Entanglement witnesses, positive maps and the projector witness

1. Premises

Two systems A and B have finite-dimensional Hilbert spaces, each with a fixed orthonormal basis. Transposition (ᵀ) and complex conjugation (*) refer to these bases, and I is the identity operator. An operator is positive, Y ≥ 0, if ⟨u|Y|u⟩ ≥ 0 for every vector |u⟩. A state ρ is a positive operator of trace 1, and a Hermitian observable W has the mean value tr(Wρ).

A state is separable if it is a mixture of product states,

σ = Σₖ pₖ |uₖ⟩⟨uₖ| ⊗ |vₖ⟩⟨vₖ|,   (1)

with unit vectors |uₖ⟩ of A and |vₖ⟩ of B, weights pₖ ≥ 0 and Σₖ pₖ = 1. Mixtures of products of mixed states have this form too, because each factor can be expanded in its eigenvectors. A state that is not separable is entangled.

An entanglement witness is a Hermitian operator W with tr(Wσ) ≥ 0 for every separable σ and tr(Wρ) < 0 for at least one state ρ, which it is said to detect. By (1) and the linearity of the trace, the first requirement is equivalent to

⟨u,v|W|u,v⟩ ≥ 0 for all product vectors |u,v⟩ = |u⟩ ⊗ |v⟩.   (2)

At each "Predict", work out your answer before reading on.

2. Every entangled state has a witness

A detected state is entangled, by the definition of a witness. For the converse, regard the Hermitian operators as a real Euclidean space with scalar product tr(XY) and norm ‖X‖ = √tr(X²).

The projectors onto unit product vectors form a compact set, being a continuous image of two unit spheres. The separable states are their convex hull. In finite dimensions the convex hull of a compact set is compact, by Carathéodory's theorem. An entangled ρ therefore has a nearest separable state σ₀, and Δ = σ₀ − ρ is not zero.

Predict: if σ is any other separable state, what sign can tr[Δ(σ − σ₀)] have?

By convexity, σ₀ + ε(σ − σ₀) is separable for 0 ≤ ε ≤ 1. Its squared distance from ρ is

‖Δ‖² + 2ε tr[Δ(σ − σ₀)] + ε² ‖σ − σ₀‖².

A negative coefficient of ε would make this smaller than ‖Δ‖² for small ε, contradicting the choice of σ₀. Hence tr[Δ(σ − σ₀)] ≥ 0. Now define

W = Δ − tr(Δσ₀) I.

Since states have trace 1,

tr(Wσ) = tr[Δ(σ − σ₀)] ≥ 0,
tr(Wρ) = tr[Δ(ρ − σ₀)] = −‖Δ‖² < 0.   (3)

So W is a witness that detects ρ.

3. From witnesses to positive maps

A linear map L, taking operators on B to operators on some finite-dimensional space, is called positive if Y ≥ 0 implies L(Y) ≥ 0. To apply it to one half of a joint state, split the state into blocks using the basis |j⟩ of A:

ρ = Σⱼₖ |j⟩⟨k| ⊗ ρⱼₖ,   (id ⊗ L)ρ = Σⱼₖ |j⟩⟨k| ⊗ L(ρⱼₖ).

Here id is the identity map, and each block ρⱼₖ is an operator on B.

Predict: can (id ⊗ L)σ have a negative eigenvalue if σ is separable and L is positive?

It cannot. Equation (1) gives

(id ⊗ L)σ = Σₖ pₖ |uₖ⟩⟨uₖ| ⊗ L(|vₖ⟩⟨vₖ|) ≥ 0,   (4)

because tensor products of positive operators, and their sums with nonnegative weights, are positive. A state for which (id ⊗ L)ρ is not positive is therefore entangled.

For the converse we build a map from a witness. Split W = Σⱼₖ |j⟩⟨k| ⊗ Wⱼₖ in the same way, and define L, from operators on B to operators on A, by

⟨j|L(Y)|k⟩ = tr(Wₖⱼ Y).   (5)

Every linear function of Y can be written as tr(XY) with a unique X. Thus (5) is a one-to-one correspondence between operators W and linear maps L. It is the Choi–Jamiołkowski correspondence, in the convention used here.

Predict: which property of L corresponds to condition (2)? Try Y = |v⟩⟨v|.

For a vector |u⟩ with components uⱼ,

⟨u|L(|v⟩⟨v|)|u⟩ = Σⱼₖ uⱼ* uₖ ⟨v|Wₖⱼ|v⟩ = ⟨u*,v|W|u*,v⟩.   (6)

As |u⟩ runs through all vectors, so does |u*⟩. Condition (2) therefore holds if and only if L(|v⟩⟨v|) ≥ 0 for every |v⟩. Every positive Y is a sum of operators |v⟩⟨v|, so (2) is equivalent to the positivity of L.

Next introduce the unnormalised vector |Ω⟩ = Σⱼ |j,j⟩ on two copies of A.

Predict: what is the expectation of (id ⊗ L)ρ in |Ω⟩?

The factor |j⟩⟨k| selects the term j in ⟨Ω| and the term k in |Ω⟩, so

⟨Ω|(id ⊗ L)ρ|Ω⟩ = Σⱼₖ ⟨j|L(ρⱼₖ)|k⟩ = Σⱼₖ tr(Wₖⱼ ρⱼₖ) = tr(Wρ).   (7)

If W detects ρ, this number is negative, and (id ⊗ L)ρ is not positive.

Theorem. For a state ρ of two finite-dimensional systems, the following are equivalent:

(a) ρ is entangled.
(b) Some Hermitian W has tr(Wρ) < 0 and tr(Wσ) ≥ 0 for all separable σ.
(c) For some positive map L, the operator (id ⊗ L)ρ is not positive.

Equation (3) takes (a) to (b), equations (6) and (7) take (b) to (c), and equation (4) takes (c) back to (a).

4. The projector witness

Choose a unit vector |ψ⟩ as a target and a real constant a, and set

W = a I − |ψ⟩⟨ψ|.

Its mean value is

tr(Wρ) = a − F,   F = ⟨ψ|ρ|ψ⟩,   (8)

where F is called the fidelity. Condition (2) requires a to be at least |⟨u,v|ψ⟩|² for every unit product vector.

The singular value decomposition of the coefficient matrix ⟨j,k|ψ⟩ gives the Schmidt decomposition

|ψ⟩ = Σₖ sₖ |eₖ,fₖ⟩,   s₁ ≥ s₂ ≥ … ≥ 0,   Σₖ sₖ² = 1,

with orthonormal sets |eₖ⟩ in A and |fₖ⟩ in B. In our convention the Schmidt coefficients are the amplitudes sₖ, and their squares are the eigenvalues of the reduced state.

Predict: which product vector has the largest overlap with |ψ⟩?

The triangle inequality and sₖ ≤ s₁ give

|⟨u,v|ψ⟩| ≤ s₁ Σₖ |⟨u|eₖ⟩| |⟨v|fₖ⟩|.

By the Cauchy–Schwarz inequality the sum is at most

√(Σₖ |⟨u|eₖ⟩|²) √(Σₖ |⟨v|fₖ⟩|²),

and by Bessel's inequality each root is at most 1. The overlap is thus at most s₁, and |e₁,f₁⟩ attains this value:

max |⟨u,v|ψ⟩|² = s₁².   (9)

Condition (2) therefore means a ≥ s₁². Since F ≤ 1, with equality for ρ = |ψ⟩⟨ψ|, some state is detected if and only if a < 1. Both demands can be met when s₁ < 1, that is, when |ψ⟩ is entangled. By (8), lowering a enlarges the set of detected states, so the best choice is

W = s₁² I − |ψ⟩⟨ψ|.   (10)

It detects the states with F > s₁².

Predict: which positive map belongs to (10)?

Let both systems have dimension d, take the Schmidt bases as the fixed bases, and write D = diag(s₁, s₂, …). The blocks are Wₖⱼ = s₁² δⱼₖ I − sⱼ sₖ |k⟩⟨j|, and (5) gives

L(Y) = s₁² tr(Y) I − DYD.

When all sₖ² equal 1/d, this becomes L(Y) = [tr(Y) I − Y]/d. Its positivity can be checked directly: no eigenvalue of a positive Y exceeds tr(Y).

5. Genuine multipartite entanglement

Now take N ≥ 2 qubits with basis states |0⟩ and |1⟩. A cut, or bipartition, divides them into two nonempty groups. A state is biseparable if it is a mixture of pure states, each of which is a product across some cut; the cut may differ from term to term. A state that is not biseparable is genuinely multipartite entangled. A witness of this property must have a nonnegative mean on every biseparable state.

Predict: each cut gives the target its own s₁². Which constant a serves for all cuts at once?

The largest one does:

a = maximum over all cuts of s₁².   (11)

For a biseparable σ = Σₖ pₖ |χₖ⟩⟨χₖ|, apply (9) to each |χₖ⟩ across its own cut. Then

⟨ψ|σ|ψ⟩ = Σₖ pₖ |⟨χₖ|ψ⟩|² ≤ Σₖ pₖ a = a.

No smaller constant serves, because the leading Schmidt product of the maximising cut is biseparable and has fidelity a. There are finitely many cuts, so a < 1 whenever |ψ⟩ is entangled across each of them. For such a target, F > a proves genuine multipartite entanglement.

Consider the Greenberger–Horne–Zeilinger (GHZ) state and the W state,

|GHZ⟩ = (|0…0⟩ + |1…1⟩)/√2,
|w(N)⟩ = (|10…0⟩ + |01…0⟩ + … + |0…01⟩)/√N.

Predict: find the Schmidt coefficients of each for a cut with k qubits on one side and N − k on the other.

For the GHZ state, the all-zero and all-one strings are orthonormal on either side of any cut. Its definition is already a Schmidt decomposition, with both squared coefficients equal to 1/2. Hence

a = 1/2 for the GHZ state.   (12)

In the W state, the single 1 lies either among the k qubits or among the others. Collecting the terms gives

|w(N)⟩ = √(k/N) |w(k)⟩ ⊗ |0…0⟩ + √((N − k)/N) |0…0⟩ ⊗ |w(N − k)⟩.

The two vectors on each side are orthonormal, so the squared Schmidt coefficients are k/N and (N − k)/N. The larger of them is greatest when one qubit is cut off from the rest. Hence

a = (N − 1)/N for the W state.   (13)

6. Measuring the GHZ witness qubit by qubit

Expanding the GHZ projector gives F = (P + C)/2, with the population and coherence terms

P = ⟨0…0|ρ|0…0⟩ + ⟨1…1|ρ|1…1⟩,
C = 2 Re ⟨0…0|ρ|1…1⟩.

By (8) and (12),

tr(Wρ) = (1 − P − C)/2,   (14)

so P + C > 1 proves genuine multipartite entanglement. P is the probability that all results agree when every qubit is measured in the basis |0⟩, |1⟩. This measurement does not suffice: the equal mixture of |0…0⟩ and |1…1⟩ is separable and has P = 1.

To obtain C, measure on every qubit the observable

Q(φ) = e^(−iφ) |0⟩⟨1| + e^(iφ) |1⟩⟨0|,

whose eigenvalues are ±1, and multiply the outcomes. This measures the parity M(φ) = Q(φ) ⊗ … ⊗ Q(φ). Each factor flips one bit, with phase e^(iφ) if the bit was 0 and e^(−iφ) if it was 1. Therefore

M(φ) = Σₓ e^(i(N − 2ν)φ) |x′⟩⟨x|,

where x runs over all bit strings, ν is the number of ones in x, and x′ is x with every bit flipped.

Predict: how can parities at several angles be combined to keep the terms ν = 0 and ν = N and cancel the rest?

Choose φₗ = lπ/N for l = 0, …, N − 1, and alternate the signs. Since (−1)ˡ = e^(−iNφₗ), a string with ν ones acquires the factor Σₗ e^(−2πiνl/N). This geometric sum equals N for ν = 0 or N, and vanishes for the values between. Thus

(1/N) Σₗ (−1)ˡ M(φₗ) = |1…1⟩⟨0…0| + |0…0⟩⟨1…1|.   (15)

The mean of the right side is C. One setting for P and N parity settings therefore determine (14) for any state.

7. Illustration: a GHZ state of 20 Rydberg atoms

Take a row of N = 20 atoms of ⁸⁷Rb in optical tweezers, each modelled by a ground level |g⟩ and a Rydberg level |r⟩. On odd sites let |0⟩ = |g⟩ and |1⟩ = |r⟩; on even sites reverse the labels. The target is then

|GHZ⟩ = (|grgr…gr⟩ + |rgrg…rg⟩)/√2,

with N/2 Rydberg atoms in each branch. The threshold is F = 1/2, and the witness takes 21 measurement settings.

Assume that this state is prepared without error, left for a time t, and measured without error. During the wait the model has no Hamiltonian evolution, and each atom independently undergoes the linear map

|g⟩⟨g| → |g⟩⟨g|,
|r⟩⟨r| → η |r⟩⟨r| + (1 − η) |g⟩⟨g|,
|g⟩⟨r| → κ |g⟩⟨r|,   |r⟩⟨g| → κ |r⟩⟨g|,

with η = exp(−t/T) and κ = exp(−t/(2T) − t/τ). The lifetime T = 100 μs and the dephasing time τ = 20 μs are assumed parameters, so the numbers below belong to this model.

Predict: how do P and C depend on N?

A branch stays intact if none of its N/2 Rydberg atoms decays. It cannot turn into the other branch, since the map takes no atom from g to r. The coherence between the branches acquires one factor κ from every atom. Hence P = η^(N/2) and C = κ^N, and

F(t) = ½ exp(−Nt/(2T)) [1 + exp(−Nt/τ)].   (16)

At t = 1 μs this gives P = 0.905, C = 0.333 and F = 0.619. The witness has the mean value −0.119, so the model state is genuinely multipartite entangled over all 20 atoms.

The fidelity (16) falls monotonically from 1 towards 0 and crosses 1/2 at t = 1.69 μs. At t = 3 μs it is F = 0.389, and the witness has the positive mean value 0.111.

Predict: does this positive value make the state separable?

Test it with part (c) of the theorem. Let B be the last atom and let L(Y) = Yᵀ, which is positive because ⟨u|Yᵀ|u⟩ = ⟨u*|Y|u*⟩. The model state is diagonal apart from the term (C/2)|0…00⟩⟨1…11| and its adjoint. Transposing the last atom turns this term into (C/2)|0…01⟩⟨1…10| and leaves the diagonal unchanged.

The string 0…01 arises from the first branch when the last atom decays and the others survive, so its population is q = ½ (1 − η) η^(N/2 − 1). The string 1…10 has Rydberg atoms on both odd and even sites, so neither branch can reach it and its population is zero. On these two strings, (id ⊗ L)ρ is a 2 × 2 block with rows (q, C/2) and (C/2, 0). Its lower eigenvalue is

λ = [q − √(q² + C²)]/2,

which is negative at every finite time, because C > 0. At t = 3 μs, q = 0.0113 and C = 0.0369 give λ = −0.0136. The projector witness no longer detects the state, but the positive map proves that the last atom is still entangled with the other 19.

Applying both the projector witness (14) and the transposition of the last atom at each waiting time t gives the curves below, for N = 20, T = 100 μs and τ = 20 μs. The mean value tr(Wρ) and the eigenvalue λ both start at −1/2, but the mean value changes sign at t = 1.69 μs, where the proof of genuine multipartite entanglement ends. The eigenvalue approaches zero from below, so the last atom stays entangled with the rest.

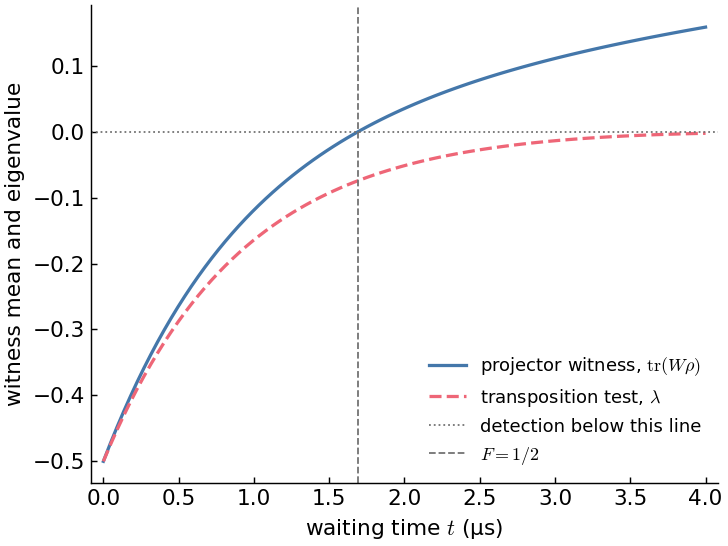

